\subsection*{Power-law dephasing of a heavy hole with Ising hyperfine coupling}

A hole dot in GaAs/AlGaAs with growth axis $z$ is modelled by an angular momentum $J=3/2$ projected on its heavy-hole pair $m=\pm 3/2$. All spin operators are dimensionless, and $b$, $h$ and $\sigma$ are angular frequencies. Let the hyperfine coupling be $\hbar\sum_k a_k\,\mathbf I_k\cdot\mathbf J$. Since $J_x$ and $J_y$ change $m$ by one, they vanish within the pair, while $J_z\to 3S_z$ with $S=1/2$. The coupling is therefore of Ising form, $\hbar hS_z$, with $h=3\sum_k a_kI_k^z$.

Let a magnetic field along $x$ act through $\hbar cJ_x^3$. This operator projects to $\hbar bS_x$ with $b=3c/2>0$. Without other nuclear terms,
\begin{equation}
H=\hbar(bS_x+hS_z)
\end{equation}
conserves $h$. Its distribution is taken as Gaussian, with mean zero and variance $\sigma^2$.

\paragraph{Two levels.}
For a spin initially along $+z$ and fixed $h$, precession about $(b,0,h)$ gives
\begin{equation}
2\langle S_z\rangle_h=\frac{h^2+b^2\cos\omega t}{\omega^2},\qquad \omega=\sqrt{b^2+h^2}.
\end{equation}
Expanding $\omega$ to order $h^2$ and the amplitudes to order zero leaves the minimal model
\begin{equation}
H_0=\hbar\left(b+\frac{h^2}{2b}\right)S_x,
\end{equation}
a two-level system with one static random number. Its average contains
\begin{equation}
C_0(t)=\int_{-\infty}^{\infty}\frac{dh}{\sqrt{2\pi}\,\sigma}\,e^{-h^2/2\sigma^2+ih^2t/2b}
=\left(1-\frac{it}{\tau}\right)^{-1/2},\qquad \tau=\frac{b}{\sigma^2},
\end{equation}
with the principal root. Hence, for $H_0$ at every $t\ge0$,
\begin{equation}
2\langle S_z\rangle=\mathrm{Re}\,e^{ibt}C_0
=\frac{\cos\left[bt+\tfrac12\arctan(t/\tau)\right]}{(1+t^2/\tau^2)^{1/4}}.
\end{equation}
For $t\gg\tau$ this becomes $\sqrt{\tau/t}\,\cos(bt+\pi/4)$. If the field $b$ were instead parallel to $h$, a spin initially along $x$ would follow $e^{-\sigma^2t^2/2}\cos bt$.

\paragraph{Comparison with the full Hamiltonian.}
Let $E$ denote the average over $h$. For $H$,
\begin{equation}
2\langle S_z\rangle=E\!\left[\frac{h^2}{\omega^2}\right]+\mathrm{Re}\,e^{ibt}C(t),\qquad
C(t)=E\!\left[\frac{b^2}{\omega^2}e^{i(\omega-b)t}\right].
\end{equation}
From $0\le b+h^2/2b-\omega\le h^4/8b^3$ and $E[h^4]=3\sigma^4$ it follows that
\begin{equation}
|C-C_0|\le\frac{\sigma^2}{b^2}\left(1+\frac{3t}{8\tau}\right).
\end{equation}
The constant offset is at most $\sigma^2/b^2$. Thus the closed form is the limit of the full result for $\sigma/b\to0$ at fixed $t/\tau$. At fixed $\sigma/b$ and $t\to\infty$, the stationary point $h=0$, where $\omega''=1/b$, gives $C\to\sqrt{\tau/t}\,e^{i\pi/4}$: the oscillating part has the same tail.

This approach to the common tail at fixed $\sigma/b$ is plotted as $|C|$ against $t/\tau$ for $\sigma/b=0.5$, together with $|C_0|$ and $\sqrt{\tau/t}$. The full amplitude starts below the closed form, and at $t\gg\tau$ both merge with the tail.

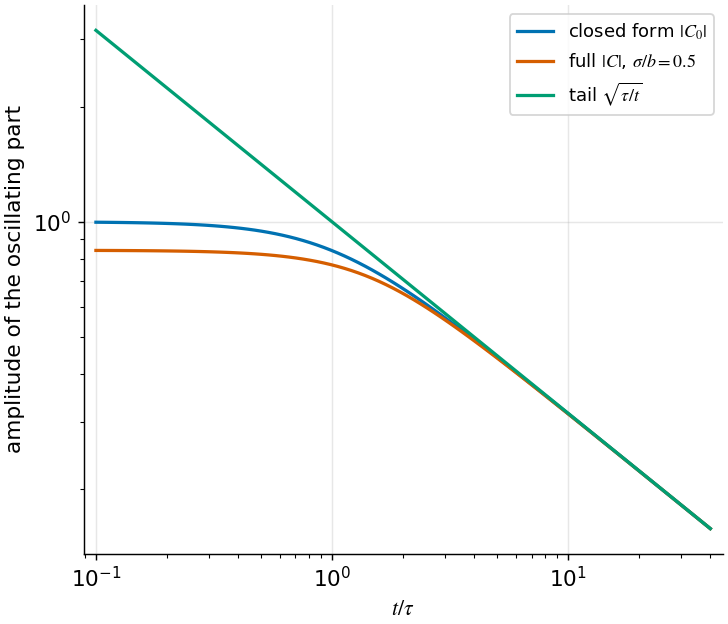

Take the assumed values $b=1\ \mathrm{ns}^{-1}$ and $\sigma=0.05\ \mathrm{ns}^{-1}$. Then $\tau=400$ ns, whereas the parallel-field envelope falls to $1/e$ after $\sqrt2/\sigma=28.3$ ns. Averaging over $h$ numerically gives, with phases in radians:

\begin{center}
\begin{tabular}{ccccc}
$t/\tau$ & $|C_0|$ & $|C|$ & $\arg C_0$ & $\arg C$\\ \hline
1 & 0.8409 & 0.8402 & 0.3927 & 0.3915\\
10 & 0.3154 & 0.3154 & 0.7356 & 0.7354
\end{tabular}
\end{center}

Both rows satisfy the bound on $|C-C_0|$.